Cooling length of a flame-arrester channel

Burnt methane–air gas enters a crimped-ribbon arrester. How long must a channel be to cool it from Tb to Te? Answer each question before reading on.

The model

Represent one channel by a round tube of diameter d, its wall held at Tw < Te < Tb. The flow is steady, with uniform axial speed U. Density ρ, specific heat capacity cp and conductivity k are constant, and α = k/(ρcp). Reactions, radiation, viscous heating, pressure work and axial conduction are omitted. With x the distance from the inlet, r the distance from the axis and θ = T − Tw,

U ∂θ/∂x = (α/r) ∂(r ∂θ/∂r)/∂r, with θ = 0 at r = d/2.

Tb and Te are flow-weighted mean temperatures at inlet and exit; θm is the flow-weighted mean of θ.

Predict: which radial profile keeps its shape while cooling?

It must be an eigenfunction of the radial operator, finite on the axis and zero at the wall. The Bessel function J₀(2j₁r/d) qualifies, with eigenvalue −4j₁²/d², where j₁ = 2.405 is the first zero of J₀. Give the inlet gas this single mode. Substituting θ = A(x)J₀(2j₁r/d) leaves

dA/dx = −A/ℓ, with ℓ = Ud²/(4j₁²α).

Averaging over the cross-section gives θm = 2AJ₁(j₁)/j₁, so θm also decays as exp(−x/ℓ). The required length is

L = ℓ ln[(Tb − Tw)/(Te − Tw)].

Predict: does the Nusselt number change along the tube?

Define Nu = qd/(kθm), where q is the heat flux into the wall. Fourier's law gives q = −k ∂θ/∂r = 2kAj₁J₁(j₁)/d there. The amplitude cancels, leaving the constant Nu = j₁² = 5.78.

Numbers

Assume the model values d = 1 mm, U = 20 m/s, α = 2 cm²/s, Tb = 2200 K, Tw = 300 K and Te = 600 K. Then ℓ = 4.32 mm, the logarithm is 1.85, and the model's cooling length is L = 7.98 mm.

Predict: what does halving d at fixed U do?

It quarters ℓ, so L becomes 1.99 mm.

The general statement

Now allow any inlet temperature profile with θm > 0 and any fixed velocity profile of mean speed U, keeping the other premises. The enthalpy lost in a slice enters the wall:

ρcpU(πd²/4) dθm/dx = −πdq = −πk Nu θm.

Dividing by θm and integrating from 0 to L gives

L = Ud² ln[(Tb − Tw)/(Te − Tw)]/(4⟨Nu⟩α),

where ⟨Nu⟩ is Nu averaged over that length. The single mode realizes this formula with ⟨Nu⟩ = j₁².

Predict: at uniform speed, does a uniformly hot inlet need a longer or shorter channel?

Expand the uniform profile in the modes J₀(2jₙr/d), with jₙ the successive zeros of J₀. The coefficients are 2(Tb − Tw)/[jₙJ₁(jₙ)], and each mode decays independently. Averaging gives

θm/(Tb − Tw) = Σₙ (4/jₙ²) exp[−4jₙ²αx/(Ud²)].

The weights are positive and sum to 1, as x = 0 shows. Every higher mode decays faster than the first, so the channel is shorter. Solving with three terms gives L = 6.39 mm, corresponding to ⟨Nu⟩ = 7.22.

The curve for the uniform inlet falls below the single-mode curve early, as its higher modes die out, and stays below it. Both show the mean temperature Tw + θm against x for d = 1 mm, U = 20 m/s, α = 2 cm²/s, Tb = 2200 K and Tw = 300 K. They cross the horizontal line Te = 600 K at their cooling lengths, 6.39 mm for the uniform inlet and 7.98 mm for the single mode.

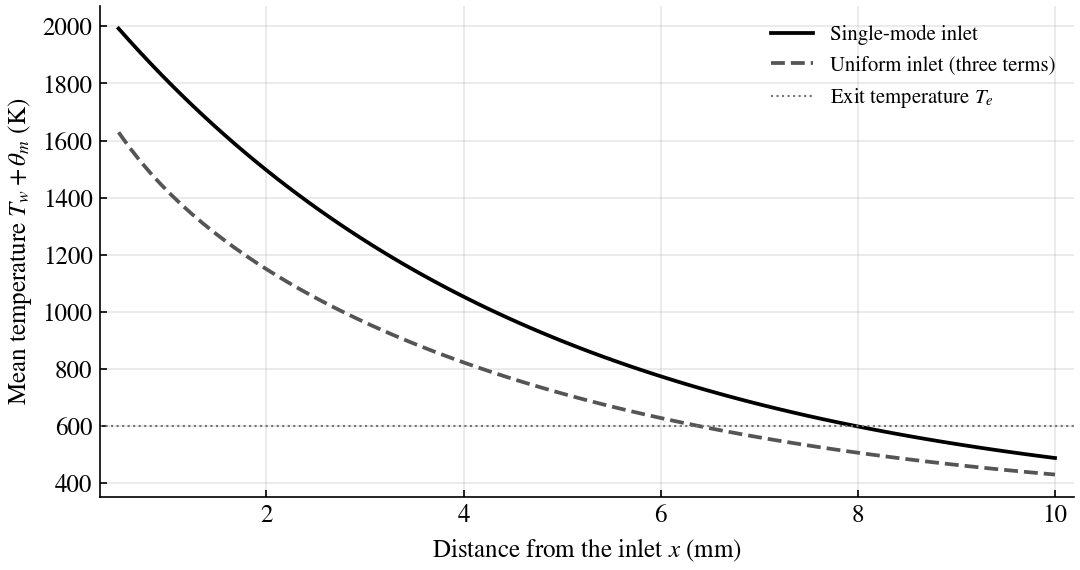

